IMPRINT LIFE OF A WEARING RELEASE LAYER

Statement. A silicon template carries a silane release layer. A reactive acrylate resist attacks the layer at each imprint and removes a fraction k of the coverage that remains. If k ≪ 1 and adhesion energy averages by area, the adhesion energy climbs from Γ_0 to a critical value Γ_c after

N = (1/k) ln[(Γ_b − Γ_0)/(Γ_b − Γ_c)]

imprints. Here Γ is the energy per unit area needed to separate the template from the cured resist, Γ_b is its value on bare silicon and Γ_0 its value on the fully coated surface. The comments below take the statement phrase by phrase, derive it twice, and end with the premises of each derivation.

COMMENTS ON THE TERMS

"Coverage". Let θ be the fraction of the contact area on which the silane is intact. The layer starts complete, θ = 1. Each patch has two states, intact or lost, and a lost patch stays lost.

"Averages by area". Let the energy spent on a patch depend on the state of that patch and on nothing else. Separating an area A then costs θAΓ_0 on the coated part and (1 − θ)AΓ_b on the bare part. Division by A gives

Γ = θΓ_0 + (1 − θ)Γ_b = Γ_b − (Γ_b − Γ_0)θ.

The boundary between coated and bare patches carries no energy of its own in this sum. The arrangement of the patches therefore drops out, and their total area remains.

"Critical value". Γ_c is the largest adhesion energy that the process accepts. Take Γ_0 < Γ_c < Γ_b. Then both differences in the logarithm are positive and their ratio exceeds 1, so N is positive. Two abbreviations save writing:

φ_c = (Γ_c − Γ_0)/(Γ_b − Γ_0), the bare fraction at which Γ = Γ_c;
L = ln[(Γ_b − Γ_0)/(Γ_b − Γ_c)] = −ln(1 − φ_c).

The second equality holds because 1 − φ_c = (Γ_b − Γ_c)/(Γ_b − Γ_0).

"After N imprints". The resist attacks while it is in contact, before the template is pulled off. Imprint number n therefore separates at the coverage left by n attacks. Γ_0 belongs to the state before the first contact.

Numbers for a model template. The following values are assumed: Γ_0 = 0.05 J/m², Γ_b = 0.5 J/m², Γ_c = 0.15 J/m² and k = 0.002. They give φ_c = 0.222, L = 0.2513 and N = 125.66. These results, and all numbers below, belong to the model.

FIRST DERIVATION: FOLLOW THE COVERAGE FROM IMPRINT TO IMPRINT

"A fraction of the remaining coverage". Let θ_n be the coverage after n attacks. The next attack removes kθ_n, so

θ_(n+1) = θ_n − kθ_n = (1 − k)θ_n.

With θ_0 = 1, repeated use gives θ_n = (1 − k)^n. The word "remaining" matters here. If each attack removed the fraction k of the original layer, the coverage would fall on a straight line, θ_n = 1 − kn, and the limit would be reached at φ_c/k.

From coverage to energy. The area average turns the coverage into

Γ_n = Γ_b − (Γ_b − Γ_0)(1 − k)^n.

The quantity that shrinks by the factor 1 − k at each imprint is the gap Γ_b − Γ_n. This is why the result contains differences from Γ_b rather than the ratio Γ_c/Γ_0.

From whole imprints to a real number. Replace n by a real variable x in the last formula. Since 0 < 1 − k < 1, the energy rises steadily with x from Γ_0 towards Γ_b, and it meets Γ_c at one point, x = N*. There

(1 − k)^N* = (Γ_b − Γ_c)/(Γ_b − Γ_0).

Take logarithms and divide by ln(1 − k), which is negative:

N* = L/[−ln(1 − k)].

No approximation in k has entered so far.

"k ≪ 1". The remaining step replaces −ln(1 − k) by k, and its error can be enclosed. Write

−ln(1 − k) = ∫ dt/t, taken from t = 1 − k to t = 1.

The interval has length k and midpoint 1 − k/2. The curve 1/t is convex, so it lies above its tangent at the midpoint and below the chord through its end points. Integrating tangent and chord gives

k/(1 − k/2) < −ln(1 − k) < (k/2)[1 + 1/(1 − k)] = k(2 − k)/[2(1 − k)].

Take reciprocals, which reverses the inequalities:

2(1 − k)/[k(2 − k)] < 1/[−ln(1 − k)] < 1/k − 1/2.

Subtract each member from 1/k and multiply by L. With N = L/k this becomes

L/2 < N − N* < L/(2 − k).

Divided by N, the upper bound reads (N − N*)/N < k/(2 − k), which tends to zero with k. Hence N* approaches N = L/k in relative terms, and the statement is proved.

What the enclosure says. The short formula overstates the life, by an amount close to L/2 imprints when k is small. For the model template N* = 125.53 and N = 125.66. The difference is 0.1257, between the bounds 0.1257 and 0.1258.

Whole imprints. The number of imprints that separate at or below Γ_c is the whole part of N*. For the model template this is 125. The energy at that imprint is 0.1496 J/m², and at the next one it is 0.1503 J/m², past the limit. If the same fraction were lost after the separation energy had been spent, each imprint would meet the coverage left by its predecessors, and the count would rise by one.

SECOND DERIVATION: ADD UP THE WAITING TIMES BETWEEN LOSSES

A different question. The first derivation asks how much coverage a given number of imprints leaves. The second asks how many imprints pass before a given amount is lost. It needs neither the recursion nor the power law for θ_n.

Sites and exposure. Divide the contact area into S equal sites, all intact at the start. Let x be the accumulated exposure to resist, counted so that one imprint adds 1. During a short exposure δ each intact site is lost with probability μδ, apart from terms of higher order in δ. This holds independently of the other sites and of the past. With r sites lost, the sum of the site energies gives

Γ = Γ_0 + (r/S)(Γ_b − Γ_0).

The critical value is reached at the loss number r = φ_c S. Choose S so that this is a whole number. Because Γ_c < Γ_b, r is smaller than S.

One waiting time. While m sites are intact, the probability that none is lost during δ is 1 − mμδ to first order. Cut an exposure x into q equal parts. The probability of no loss is (1 − mμx/q)^q, which tends to e^(−mμx) as q grows. The mean of a non-negative random quantity is the integral of the probability that it exceeds x. The mean wait for the next loss is therefore

∫ e^(−mμx) dx = 1/(mμ), taken from x = 0 to ∞.

The mean square is 2/(mμ)², so the variance is 1/(mμ)².

All waiting times together. The number of intact sites runs down from S to S − r + 1 as the r losses occur. The mean exposure to the last of them is

N_S = (1/μ) Σ 1/m, with m from S − r + 1 to S.

Each wait is longer than the one before it on average, because fewer sites are left to be lost. The logarithm will come from this harmonic sum.

Why the sum is a logarithm. The function 1/s decreases, so 1/m is larger than the integral of 1/s from m to m + 1 and smaller than the integral from m − 1 to m. Adding these bounds over m gives

ln[(S + 1)/(S − r + 1)] < Σ 1/m < ln[S/(S − r)].

Put r = φ_c S. The upper bound is −ln(1 − φ_c) = L for every S. The lower bound tends to L as S grows at fixed φ_c. Hence N_S tends to L/μ.

From the mean to the life of one template. The waits are independent, so their variances add. The bound used above, applied to 1/s², gives

variance < (1/μ²)[1/(S − r) − 1/S] = φ_c/[μ²(1 − φ_c)S].

This tends to zero as S grows. By Chebyshev's inequality, the probability that the life of a single template differs from its mean by more than any fixed amount also tends to zero. For many sites the life itself, and not merely its average over templates, is L/μ.

From the rate μ to the fraction k. A site that is intact at the start of an imprint survives it with probability e^(−μ). The expected fraction of the remaining coverage lost in one imprint is

k = 1 − e^(−μ) = ∫ e^(−s) ds, taken from s = 0 to μ.

The integrand lies between e^(−μ) = 1 − k and 1, so (1 − k)μ < k < μ. It follows that

(1 − k)/k < 1/μ < 1/k.

For k ≪ 1 the factor 1/μ becomes 1/k with a relative error below k, and L/μ becomes

N = (1/k) ln[(Γ_b − Γ_0)/(Γ_b − Γ_c)].

This is the statement again.

A coarse template. Give the model template S = 900 sites, an assumed number, so that r = 200. The harmonic sum is 0.2512, against L = 0.2513. The mean life is 125.45 imprints, and the standard deviation from the added variances is 8.89 imprints. The upper bound on the standard deviation varies as 1/√S, so four times as many sites halve it.

COMMENTS ON THE RESULT

Agreement before k is small. Solving k = 1 − e^(−μ) for μ gives μ = −ln(1 − k). The many-site life L/μ is then the N* of the first derivation. The two routes agree before the small-k step is taken.

Why a straight-line estimate falls short. The first attack raises Γ by k(Γ_b − Γ_0). Dividing Γ_c − Γ_0 by this rise gives φ_c/k, which is 111 imprints for the model template, against N = 125.66. Since −ln(1 − φ_c) is the integral of 1/t from 1 − φ_c to 1, and 1/t exceeds 1 inside that interval, L is larger than φ_c. Later attacks find less silane to remove, and the life is longer than the first rise suggests.

The two estimates nearly agree when Γ_c is close to Γ_0 and separate as Γ_c rises towards Γ_b, where N climbs ever more steeply while φ_c/k keeps its slope. The curves show both lives against Γ_c, with Γ_0 = 0.05 J/m², Γ_b = 0.5 J/m² and k = 0.002 held fixed.

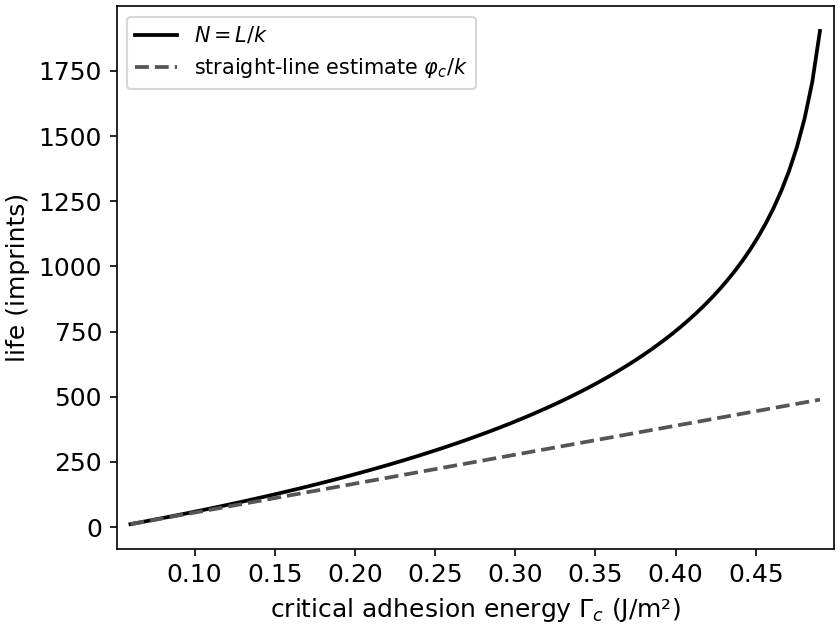

The price of one more imprint. Differentiation gives dN/dΓ_c = 1/[k(Γ_b − Γ_c)]. Near the limit, one further imprint requires Γ_c to be higher by about k(Γ_b − Γ_c), which is 7.00 × 10⁻⁴ J/m² in the model.

A limit close to Γ_b. As Γ_c approaches Γ_b, N grows without bound, because a constant fraction of a positive coverage leaves a positive coverage. With a finite number of sites the last one does go: for r = S the mean life is (1/μ)(1 + 1/2 + … + 1/S), which is finite. It exceeds (1/μ) ln(S + 1) and so grows without bound as S does.

A layer that starts worn. Let the first energy be Γ_1, between Γ_0 and Γ_c. The life from Γ_0 to Γ_1 is (1/k) ln[(Γ_b − Γ_0)/(Γ_b − Γ_1)]. Subtracting it from N leaves (1/k) ln[(Γ_b − Γ_1)/(Γ_b − Γ_c)]. The starting energy takes the place of Γ_0, and the earlier history does not enter.

WHAT EACH ROUTE ASSUMES

Both routes assume:
– two states per patch, with no repair of lost silane;
– constant energies Γ_0 and Γ_b, added by area without a boundary term;
– a complete layer at the start, and Γ_0 < Γ_c < Γ_b;
– k ≪ 1 for the final form.

The first route assumes in addition that every imprint removes the same fraction k of what remains. It assumes nothing about where the losses occur. They may be scattered or may form one connected bare region, since the recursion contains the total area alone.

The second route does not impose a fixed fraction. It assumes a constant loss rate μ per intact site, independence between sites, and a number of sites large enough for the harmonic sum to reach its logarithm and for the scatter to vanish. The fraction k then follows as an expected value. In return for the stronger premises, this route also gives the scatter of the life between templates with a finite number of sites.